# The equilateral quantum graph and its Hückel counterpart

A quantum graph is a network of one-dimensional wires, called edges, joined at points called vertices. A particle moves along the edges according to the Schrödinger equation. When all edges have the same length, the energy levels follow from a finite matrix with one row per junction, together with a count of the states whose half wavelength divides the edge length. We derive both parts, relate the matrix to the Hückel (nearest-neighbour tight-binding) Hamiltonian, and evaluate a model of butadiene.

## 1. Premises and notation

**Network.** The graph is finite and connected and has $B$ edges, each of length $d$. No edge joins a vertex to itself, and no two edges join the same pair of vertices. There are $N\ge1$ *free vertices* and $p\ge0$ *Dirichlet ends*. A Dirichlet end has a single edge, called a terminal edge, which leads to a free vertex. The degree $g_u$ of a free vertex $u$ is the number of edges that meet there, terminal edges included.

**Motion.** The particle has the same mass $m$ on every edge, and the potential energy is zero. Each edge $e$ carries a coordinate $x$ that runs from $0$ at its starting vertex $u$ to $d$ at its final vertex $v$, with the direction chosen freely. On the edge,

$$-\frac{\hbar^2}{2m}\,\psi_e''(x)=E\,\psi_e(x). \tag{1}$$

The *outgoing derivative* $\partial\psi_e$ is the slope taken from a vertex into the edge. It equals $\psi_e'(0)$ at $u$ and $-\psi_e'(d)$ at $v$.

**Free vertices.** The wave function obeys the Kirchhoff conditions. All edges that meet at $u$ share one value $c_u$, and their outgoing derivatives add to zero:

$$\psi_e(u)=c_u,\qquad \sum_{e\text{ at }u}\partial\psi_e(u)=0. \tag{2}$$

The total probability current leaving the vertex is $(\hbar/m)\,\mathrm{Im}\,[c_u^*\sum_e\partial\psi_e(u)]$, so these conditions conserve probability.

**Dirichlet ends.** The wave function vanishes there. We write $c_v=0$ for such a vertex and impose no condition on the slope.

Two $N\times N$ matrices describe the network. The adjacency matrix $A$ has $A_{uv}=1$ if the free vertices $u$ and $v$ share an edge, and $A_{uv}=0$ otherwise. The degree matrix $D$ is diagonal, with entries $g_u$. A terminal edge thus contributes to $D$ but not to $A$. The column vector $c$ collects the values at the free vertices.

## 2. The energies are not negative

Multiply Eq. (1) by $\psi_e^*$, integrate by parts and add the results for all edges. Grouping the boundary terms by vertex gives

$$E\sum_e\int_0^d|\psi_e|^2dx=\frac{\hbar^2}{2m}\left[\sum_e\int_0^d|\psi_e'|^2dx+\sum_u c_u^*\sum_{e\text{ at }u}\partial\psi_e(u)\right].$$

The last sum vanishes term by term: at a free vertex because of Eq. (2), and at a Dirichlet end because the value is zero. Hence $E$ is real and $E\ge0$. The value $E=0$ requires a wave function that is constant over the connected graph, so it occurs once if $p=0$ and is absent if $p\ge1$.

For positive energies we define the wave number $k>0$, the phase $\theta$ per edge and the energy unit $E_0$ by

$$E=\frac{\hbar^2k^2}{2m}=E_0\,\theta^2,\qquad \theta=kd,\qquad E_0=\frac{\hbar^2}{2md^2}. \tag{3}$$

The equation and the vertex conditions have real coefficients. The real and imaginary parts of a solution are therefore solutions, and we take all wave functions real.

## 3. From the differential equation to a matrix

### One edge

Suppose first that $\sin\theta\ne0$. The functions $\sin k(d-x)$ and $\sin kx$ both solve Eq. (1), and their Wronskian is $k\sin\theta$, so they are independent. Each vanishes at one end of the edge and equals $\sin\theta$ at the other. The unique solution with end values $c_u$ and $c_v$ is therefore

$$\psi_e(x)=\frac{c_u\sin k(d-x)+c_v\sin kx}{\sin\theta}. \tag{4}$$

Using this form on every edge satisfies continuity and the Dirichlet conditions. Differentiation at $x=0$ gives

$$\partial\psi_e(u)=\frac{k}{\sin\theta}\,\bigl(c_v-c_u\cos\theta\bigr). \tag{5}$$

Evaluating $-\psi_e'(d)$ gives the same expression with $u$ and $v$ exchanged. Equation (5) thus holds at either end, whichever direction was chosen for the edge.

### One vertex

Insert Eq. (5) into the derivative condition at a free vertex $u$. The factor $k/\sin\theta$ is the same on all edges, because they have equal length, and it can be divided out. The term $-c_u\cos\theta$ appears once for each of the $g_u$ edges, while a neighbouring Dirichlet end adds nothing to the sum of the $c_v$. What remains is

$$\sum_v A_{uv}c_v=g_u\cos\theta\;c_u .$$

Every degree is at least 1, so $D$ is invertible, and the $N$ conditions together read

$$D^{-1}A\,c=\mu\,c,\qquad \mu=\cos kd. \tag{6}$$

### Both directions of the equivalence

An eigenfunction with $\sin\theta\ne0$ has $c\ne0$, since otherwise Eq. (4) would make it vanish on every edge. Its vertex values therefore form an eigenvector of $D^{-1}A$.

Conversely, take an eigenvector with eigenvalue $\cos\theta$ and $\sin\theta\ne0$, and build a function from Eq. (4). This function is nonzero, solves Eq. (1), is continuous and vanishes at the Dirichlet ends. By Eqs. (5) and (6) it also meets the derivative condition.

The two maps are linear and inverse to each other. **For $\sin kd\ne0$, the energy $\hbar^2k^2/2m$ is an eigenvalue of the graph if and only if $\cos kd$ is an eigenvalue of $D^{-1}A$, and the two multiplicities are equal.**

## 4. The ladder of levels and the normalisation

The matrix $D^{-1}A$ is similar to the real symmetric matrix

$$S=D^{1/2}\,(D^{-1}A)\,D^{-1/2}=D^{-1/2}AD^{-1/2}.$$

It therefore has $N$ real eigenvalues, counted with multiplicity, and $N$ independent eigenvectors. To locate the eigenvalues, sum over the edges $e=(u,v)$. Each free vertex occurs in $g_u$ edges, and each pair of joined free vertices occurs twice in $A$, so

$$\sum_e(c_u^2+c_v^2)=c^{T}Dc,\qquad \sum_e2c_uc_v=c^{T}Ac. \tag{7}$$

For an eigenvector, $Ac=\mu Dc$, and the difference and sum of these relations become

$$\sum_e(c_u\mp c_v)^2=(1\mp\mu)\,c^{T}Dc.$$

The left side is not negative and $c^TDc$ is positive, so $-1\le\mu\le1$.

The value $\mu=1$ requires equal values at the two ends of every edge. A nonzero vector of this kind exists precisely when $p=0$. The value $\mu=-1$ requires opposite values at the two ends of every edge. This is possible precisely when $p=0$ and the graph is *bipartite*, meaning that its vertices split into two classes with every edge joining one class to the other.

Each remaining eigenvalue $\mu_j$ defines an angle $\theta_j=\arccos\mu_j$ between $0$ and $\pi$. The positive solutions of $\cos\theta=\mu_j$ are

$$\theta=2\pi l+\theta_j\quad\text{and}\quad\theta=2\pi(l+1)-\theta_j,\qquad l=0,1,2,\dots \tag{8}$$

One eigenvector thus generates one state in every interval between successive multiples of $\pi$. We call $0<\theta<\pi$ the first branch. If $p\ge1$, all $N$ eigenvalues lie strictly between $-1$ and $1$, and the first branch holds the $N$ lowest states of the graph.

To normalise these states, square Eq. (4) and use

$$\int_0^d\sin^2kx\,dx=\frac d2\left(1-\frac{\sin\theta\cos\theta}{\theta}\right),$$

$$\int_0^d\sin k(d-x)\,\sin kx\,dx=\frac d2\left(\frac{\sin\theta}{\theta}-\cos\theta\right).$$

The integral of $\sin^2k(d-x)$ equals the first of these by reflection. In the sum over edges, Eq. (7) multiplies the first integral by $c^TDc$ and the second by $c^TAc=\cos\theta\;c^TDc$. The terms containing $1/\theta$ cancel, which leaves

$$\sum_e\int_0^d\psi_e^2\,dx=\frac d2\,\frac{1-\cos^2\theta}{\sin^2\theta}\,c^TDc=\frac d2\,c^TDc. \tag{9}$$

The norm is the sum of the vertex densities $c_u^2$, each weighted by the total length $g_ud/2$ of the half edges that meet at the vertex.

## 5. The states at $kd=n\pi$

Now let $\theta=n\pi$ with $n=1,2,\dots$ The end values no longer determine the function on an edge, so we replace Eq. (4) by the general solution

$$\psi_e(x)=c_u\cos kx+b_e\sin kx.$$

At $x=d$ it takes the value $(-1)^nc_u$. Its outgoing derivatives are $kb_e$ at the start and $-(-1)^nkb_e$ at the end. The vertex values involve the cosine part alone and the derivatives involve the sine part alone, so the conditions separate into two independent problems.

**Cosine part.** Continuity demands $c_v=(-1)^nc_u$ on every edge. This is the condition found in Section 4 for $\mu=1$ if $n$ is even, and for $\mu=-1$ if $n$ is odd. Its number of independent solutions is

$$s_n=\begin{cases}1&\text{if }p=0\text{ and }n\text{ is even},\\1&\text{if }p=0,\ n\text{ is odd and the graph is bipartite},\\0&\text{otherwise.}\end{cases}$$

When this state exists, it is nonzero at every vertex.

**Sine part.** These states vanish at all vertices. Define an $N\times B$ matrix $M$ whose entry $M_{ue}$ is $1$ if edge $e$ starts at the free vertex $u$, is $-(-1)^n$ if it ends there, and is zero otherwise. The derivative conditions then read $Mb=0$.

The transposed matrix acts as $(M^Tc)_e=c_u-(-1)^nc_v$, so its null space is the solution space of the cosine problem and has dimension $s_n$. A matrix and its transpose have equal rank, which is therefore $N-s_n$. By the rank–nullity theorem, $Mb=0$ has $B-N+s_n$ independent solutions. Adding the cosine state gives the multiplicity of the energy $n^2\pi^2E_0$:

$$\nu_n=B-N+2s_n. \tag{10}$$

If $\nu_n=0$, that energy is not a level.

### Where the sine states live

A single nonzero amplitude cannot satisfy the derivative condition at a free vertex. Any edge with $b_e\ne0$ therefore continues into another such edge at each of its free vertices. Follow these edges in both directions. Since the graph is finite, the trail either returns to a vertex already visited or stops at a Dirichlet end on both sides. **The edges that carry a state vanishing at all vertices contain a cycle or a path between two Dirichlet ends.**

To construct such states, let $y$ be the distance along a cycle or path, measured from its first vertex. Set $\psi=\sin(n\pi y/d)$ there and $\psi=0$ elsewhere. This function vanishes at every vertex, and its two outgoing slopes cancel at each intermediate vertex. On a path between two Dirichlet ends it is an eigenfunction for every $n$. On a cycle of $L$ edges the slopes must also match where the cycle closes, which requires $nL$ to be even.

For odd $n$, the condition $Mb=0$ makes the amplitudes alternate in sign around an isolated cycle, so a cycle of odd length carries no state by itself. Two odd cycles can share one. Two triangles joined by a bridging edge have $B=7$, $N=6$ and $s_n=0$ for odd $n$, so Eq. (10) gives one state. Its amplitude on the bridge is nonzero, because neither triangle can carry it alone.

## 6. The Hückel correspondence

The Hückel model places one orbital on each free vertex and takes these orbitals to be orthonormal. All have the same on-site energy $\alpha$, and joined vertices are coupled by a hopping energy $\beta<0$. Its Hamiltonian and levels are

$$H=\alpha\,\mathbb 1+\beta A,\qquad \varepsilon_j=\alpha+\beta\lambda_j,$$

where $\lambda_j$ are the eigenvalues of $A$.

Suppose that all free vertices have the same degree $g$. This can be arranged by attaching terminal edges, which raise degrees without changing $A$. Then $D^{-1}A=A/g$, the two problems have the same eigenvectors, and $\lambda_j=g\mu_j$. For $|\mu_j|<1$, the Hückel levels and the first-branch levels are related by

$$\varepsilon_j=\alpha+g\beta\cos\theta_j,\qquad E_j=E_0\left[\arccos\frac{\varepsilon_j-\alpha}{g\beta}\right]^2. \tag{11}$$

With $\beta<0$, both energies increase with $\theta_j$ on the first branch. The two models therefore have the same level order and the same degeneracies there. By Eq. (9), a Hückel eigenvector $w$ of unit length with $|\mu|<1$ gives a normalised graph state with vertex values $c_u=w_u\sqrt{2/(gd)}$. The sine states of Section 5 have $c=0$ and correspond to no Hückel vector.

For unequal degrees and $\sin\theta\ne0$, the vector $w=\sqrt{d/2}\,D^{1/2}c$ is an eigenvector of $S$, and it has unit length when the graph state is normalised. The graph then corresponds to the Hamiltonian $\alpha\,\mathbb 1+\beta_0S$, with a constant $\beta_0<0$. Its hopping energies $\beta_0/\sqrt{g_ug_v}$ depend on the bond, and its levels are $\alpha+\beta_0\mu_j$.

The energy map in Eq. (11) is nonlinear. Writing $\arccos\mu=\pi/2-\arcsin\mu$ and expanding about the centre of the Hückel spectrum, $\mu=0$, gives

$$E=E_0\left[\frac{\pi^2}{4}-\pi\mu+\mu^2+O(\mu^3)\right].$$

With $\mu=\lambda/g$, the first two terms have the Hückel form $\alpha_c+\beta_c\lambda$, where

$$\alpha_c=\frac{\pi^2E_0}{4},\qquad \beta_c=-\frac{\pi E_0}{g}. \tag{12}$$

## 7. Numerical illustration: a model of butadiene

We model butadiene as four carbon vertices in a row, $u=1,\dots,4$, with Dirichlet ends at positions $0$ and $5$, one bond beyond the terminal carbons. All five edges have an assumed length $d$ = 0.14 nm. The model holds four noninteracting π electrons, two per spatial state, and their mass is assumed to be the free-electron mass. The numbers below belong to this model.

Here $N=4$, $p=2$ and $B=5$. The terminal edges give every carbon the degree $g=2$, so Eq. (6) becomes

$$c_{u-1}+c_{u+1}=2\mu\,c_u,\qquad c_0=c_5=0.$$

The identity $\sin(u-1)\theta+\sin(u+1)\theta=2\cos\theta\,\sin u\theta$ shows that $c_u\propto\sin u\theta$ solves the recurrence with $c_0=0$. The condition $c_5=0$ then selects four independent eigenvectors:

$$\theta_j=\frac{j\pi}{5},\qquad \mu_j=\cos\frac{j\pi}{5},\qquad w_u^{(j)}=\sqrt{\frac25}\,\sin\frac{j\pi u}{5},\qquad j=1,\dots,4.$$

The eigenvalues are $\mu_1=-\mu_4=(\sqrt5+1)/4$ and $\mu_2=-\mu_3=(\sqrt5-1)/4$. The normalised vertex values are $c_u=w_u/\sqrt d$.

**Check against a box.** At a vertex of degree 2, Eq. (2) makes the wave function and its slope continuous. The chain is therefore a box of length $5d$, whose levels have $\theta=q\pi/5$ for $q=1,2,\dots$ Equation (8) supplies every $q$ that is not a multiple of 5. For $q=5n$, Eq. (10) gives $\nu_n=5-4+0=1$. This is the sine state on the path between the two Dirichlet ends, with a node at every carbon. The two families together reproduce the whole spectrum of the box.

**Levels and gap.** Equation (3) gives $E_0$ = 1.94 eV. The four electrons fill $j=1$ and $j=2$, so the gap between the highest filled and lowest empty levels is

$$\Delta E=E_3-E_2=\frac{\pi^2}{5}E_0,$$

which is 3.84 eV. A photon of this energy has a vacuum wavelength $2\pi\hbar c_{\rm light}/\Delta E$ of 323 nm. The lowest state with a node at every carbon lies at $\pi^2E_0$ = 19.2 eV.

**Hückel parameters.** The Hückel gap is $\varepsilon_3-\varepsilon_2=-(\sqrt5-1)\beta$. Requiring $\varepsilon_2=E_2$ and $\varepsilon_3=E_3$ fixes

$$\alpha=\frac{E_2+E_3}{2},\qquad \beta=-\frac{\Delta E}{\sqrt5-1}.$$

This gives $\alpha$ = 4.99 eV, measured from the zero of potential on the edges, and $\beta$ = −3.10 eV. The latter is within 2 percent of the value $\beta_c$ = −3.05 eV from Eq. (12). The levels and the shared eigenvectors are:

| $j$ | $\mu_j$ | Graph $E_j$ (eV) | Hückel $\varepsilon_j$ (eV) | $w_1$ | $w_2$ | $w_3$ | $w_4$ |
|---|---|---|---|---|---|---|---|
| 1 | 0.809 | 0.77 | -0.03 | 0.372 | 0.602 | 0.602 | 0.372 |
| 2 | 0.309 | 3.07 | 3.07 | 0.602 | 0.372 | −0.372 | −0.602 |
| 3 | −0.309 | 6.91 | 6.91 | 0.602 | −0.372 | −0.372 | 0.602 |
| 4 | −0.809 | 12.28 | 10.01 | 0.372 | −0.602 | 0.602 | −0.372 |

The three successive spacings of the graph levels stand in the ratio $3:5:7$, whereas the first and third Hückel spacings both equal $|\beta|$. No choice of $\alpha$ and $\beta$ can therefore make all four energies coincide. The two models share their amplitudes on the carbons and their level order, and Eq. (11) converts each Hückel energy in the table into the corresponding graph energy.

The energy on the first branch, $E_0(\arccos\mu)^2$, is plotted against the eigenvalue $\mu$ for $d$ = 0.14 nm, together with the Hückel line $\alpha+2\beta\mu$ for the fitted $\alpha$ and $\beta$. The markers show the four graph levels, with $j$ increasing from right to left, and the Hückel levels lie on the straight line at the same values $\mu_j$. The line passes through $E_2$ and $E_3$ by construction, but the graph curve bends upward from it on both sides, so that $E_1$ exceeds $\varepsilon_1$ by 0.80 eV and $E_4$ exceeds $\varepsilon_4$ by 2.27 eV.

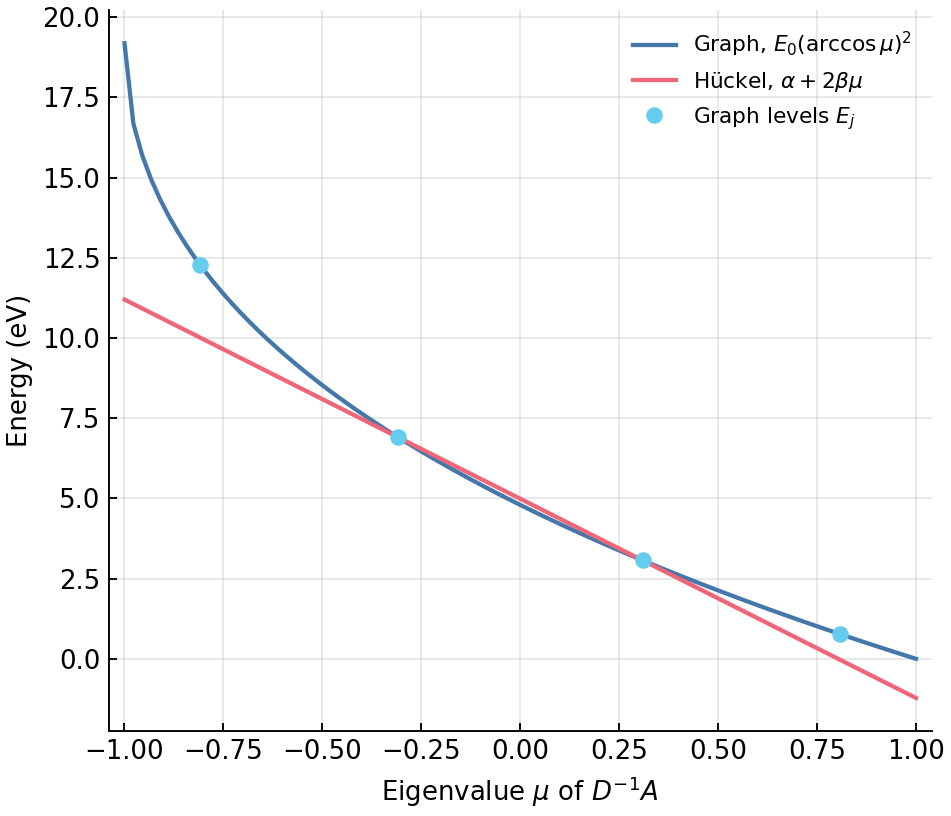

